# Displacement charge over a complete bias pulse

A phosphine plasma faces a wafer on a pulsed stage. A long cable joins the stage to the bias generator, and a current sensor sits at the generator end. The aim is to find what charge the sensor records over one complete cycle of duration $T$. Pause at each **Predict** and answer before reading on.

## Premises and signs

1. The lead is dc-coupled: a conducting path without a series capacitor runs from the sensor to the stage.
2. The cable insulation carries no conduction current. Its dielectric has no memory, so the local charge per length is $c'v(x,t)$, with constant $c'$ and local voltage $v$ relative to the grounded shield.
3. Fields around the stage are electrostatic: at each instant they follow from the conductor potentials and the space charge present at that instant.
4. At the end of the cycle, the stage, the wafer, the sheath and every point of the cable are back in their initial electrical state.

Position $x$ runs from the sensor at $x=0$ to the stage at $x=\ell$. The lead current $i(x,t)$ is positive when conventional current flows from the stage towards the generator. The sensor reads $J(t)=i(0,t)$.

The net conduction current $I_p(t)$ is positive when it brings positive charge from the plasma to the wafer and stage. Arriving positive ions and departing secondary electrons count as positive; arriving plasma electrons count as negative.

## Step 1: balance the charge on the stage

Let $Q_s$ be the total charge on the wafer and stage. Charge enters from the plasma at the rate $I_p$ and leaves through the lead at the rate $i(\ell,t)$. Charge conservation gives

$$\frac{dQ_s}{dt}=I_p-i(\ell,t),\qquad\text{so}\qquad i(\ell,t)=I_p-\frac{dQ_s}{dt}.$$

**Predict.** The stage is driven more negative. Which sign does the term $-dQ_s/dt$ have if $Q_s$ falls?

It is positive. Positive charge leaves the stage towards the generator, in the same lead direction as the current due to arriving ions. The sign of the current therefore does not separate the two contributions.

## Step 2: add the long cable

Consider a cable element between $x$ and $x+dx$. Current enters it from the stage side at $x+dx$ and leaves at $x$. Its charge $c'v\,dx$ therefore obeys

$$c'\frac{\partial v}{\partial t}\,dx=i(x+dx,t)-i(x,t),
\qquad\text{so}\qquad
\frac{\partial i}{\partial x}=c'\frac{\partial v}{\partial t}.$$

Integrate from $0$ to $\ell$:

$$i(0,t)=i(\ell,t)-\frac{d}{dt}\int_0^\ell c'v(x,t)\,dx.$$

Now insert Step 1 and define the total stored charge

$$Q(t)=Q_s(t)+\int_0^\ell c'v(x,t)\,dx.$$

The sensor current is

$$J(t)=I_p(t)-\frac{dQ}{dt}.$$

The voltage was allowed to vary along the cable, so this balance includes propagation delay.

## Step 3: show that the stored charge is a function of state

**Predict.** The sheath thickness changes during the pulse. Does that spoil the use of a stored charge?

It does not. Gauss's law relates the charge inside a closed surface around the wafer and stage to the electric flux through that surface. In the vacuum and sheath region, the field follows from Poisson's equation. With the conductor potentials and the space charge specified, that equation has one solution for the field. A moving sheath changes the space charge, and hence the state, but the charge still follows from the instantaneous state.

The cable charge follows from the instantaneous profile $v(x,t)$. Thus $Q(t)=Q[\text{state}(t)]$, and premise 4 gives

$$Q(T)=Q(0).$$

The rate $dQ/dt$ is the displacement contribution: by Gauss's law, it equals the rate of change of the electric displacement flux leaving the conductors.

## Step 4: integrate over the cycle

Integrating the sensor current gives

$$\int_0^TJ\,dt=\int_0^TI_p\,dt-\bigl[Q(T)-Q(0)\bigr].$$

The bracket vanishes, leaving

$$\boxed{\int_0^TJ\,dt=\int_0^TI_p\,dt.}$$

The full-cycle charge in the lead is the net conduction charge. The proof used neither a constant sheath capacitance nor a particular pulse shape.

## Step 5: test the result with a varying capacitance

Write the sheath part of the charge as $C(t)V(t)$, where $V$ is the stage voltage relative to the plasma and $C$ is the ratio of charge to voltage. The product rule gives

$$\frac{d(CV)}{dt}=C\frac{dV}{dt}+V\frac{dC}{dt}.$$

**Predict.** Does each term on the right integrate to zero separately?

Test a cycle with phase $\theta=2\pi t/T$ and

$$V=-V_b-\frac{V_0}{2}(1-\cos\theta),\qquad C=C_0(1+b\sin\theta),\qquad 0<b<1.$$

Here $V_b>0$ is the resting bias magnitude and $V_0>0$ is the pulse height. The first term gives

$$\oint C\,dV=-\frac{C_0V_0}{2}\int_0^{2\pi}(1+b\sin\theta)\sin\theta\,d\theta=-\frac{\pi}{2}bC_0V_0.$$

For the second, $dC=bC_0\cos\theta\,d\theta$. The constant part of $V$ integrates to zero against $\cos\theta$, while the remaining part gives

$$\oint V\,dC=\frac{bC_0V_0}{2}\int_0^{2\pi}\cos^2\theta\,d\theta=+\frac{\pi}{2}bC_0V_0.$$

The terms cancel as a pair. A calculation that keeps $C\,dV/dt$ and drops $V\,dC/dt$ leaves a false displacement charge.

## Step 6: find what breaks the equality

**Predict.** The voltages at both cable ends have returned to their initial values. Is the cycle complete?

Not necessarily. Suppose the cable retains a voltage deviation $a\sin(\pi x/\ell)$, which vanishes at both ends. Its excess charge is

$$\Delta Q=\int_0^\ell c'a\sin\frac{\pi x}{\ell}\,dx=\frac{2}{\pi}c'\ell a.$$

If the rest of the state has returned, Step 4 shows that the recorded charge is lower than the conduction charge by this amount when $a>0$. Matching voltages at the two ends therefore do not establish premise 4.

**Predict.** What would the sensor record if a series capacitor interrupted the lead?

Enclose the conductor from the sensor to the nearer capacitor plate. No conduction current crosses the capacitor, so the lead charge equals minus the change in stored charge on that conductor. If its state returns, the full-cycle lead charge is zero. This is why the dc-coupled path is a premise.

## Numerical illustration: one phosphine pulse

Use the voltage and capacitance waveforms of Step 5 in a model with the plasma at ground potential. The cycle lasts 50 µs, the resting bias magnitude is 100 V and the pulse height is 5 kV. The cable is 20 m long, and the collecting area is 700 cm².

The assumed model parameters are:

- cable capacitance per length $c'$: 100 pF/m, with the voltage uniform along the cable;
- constant stray capacitance $C_g$ from stage to chamber: 200 pF;
- sheath parameters: $C_0=$ 150 pF and $b=$ 0.4;
- constant ion current $I_i$: 70 mA;
- secondary-electron yield $\gamma$: 0.5 electrons leaving per arriving ion.

The model sets the plasma-electron current to the stage to zero. Each ion is a singly charged $\mathrm{PH}_x^+$ carrying one phosphorus atom.

The net conduction current is $I_p=(1+\gamma)I_i$. The boxed result therefore gives

$$Q_{\text{lead}}=(1+\gamma)I_iT,$$

which is 5.25 µC.

**Predict.** What does the sensor record if integration stops at $T/2$, when the bias is at its most negative?

At that instant $C=C_0$, and the voltage has changed by $-V_0$. Step 4, applied to half the cycle, gives

$$Q_{\text{half}}=\frac{(1+\gamma)I_iT}{2}+(c'\ell+C_g+C_0)V_0,$$

or 14.4 µC. This exceeds the full-cycle charge: the second half of the pulse returns the stored charge through the sensor.

The accumulated charge since the start of the cycle is plotted against time for the sensor current $J$ and for the conduction current $I_p$, with the pulse height fixed at 5 kV, the ion current at 70 mA and the other parameters as listed above. The sensor curve rises far above the conduction line in mid-cycle, then falls back and meets it at $t=T$.

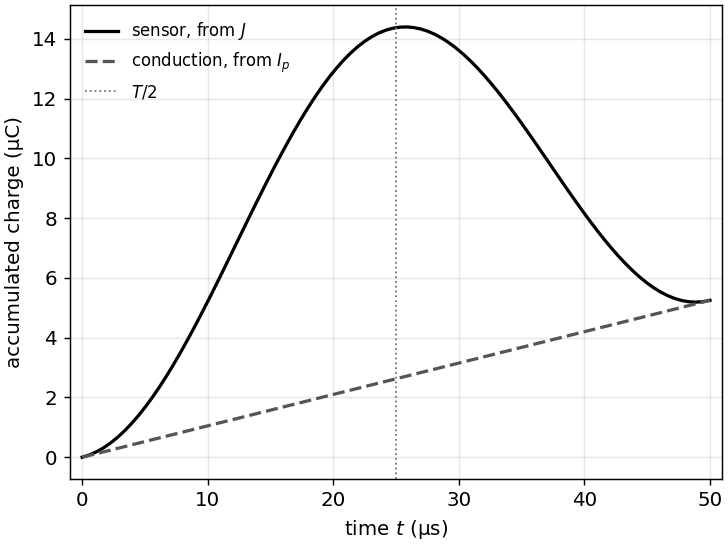

Dropping $V\,dC/dt$ from the sheath term would instead predict a full-cycle lead charge of 5.72 µC. The excess, 0.471 µC, is the false residue $\pi bC_0V_0/2$.

Finally, convert charge to phosphorus dose. The lead counts the departing secondary electrons as well as the ions, so divide by $1+\gamma$:

$$D=\frac{Q_{\text{lead}}}{(1+\gamma)eA}=\frac{I_iT}{eA},$$

where $e$ is the elementary charge and $A$ the collecting area. For this model pulse, the area-averaged dose of phosphorus arriving in ions is 3.12 × 10¹⁰ cm⁻².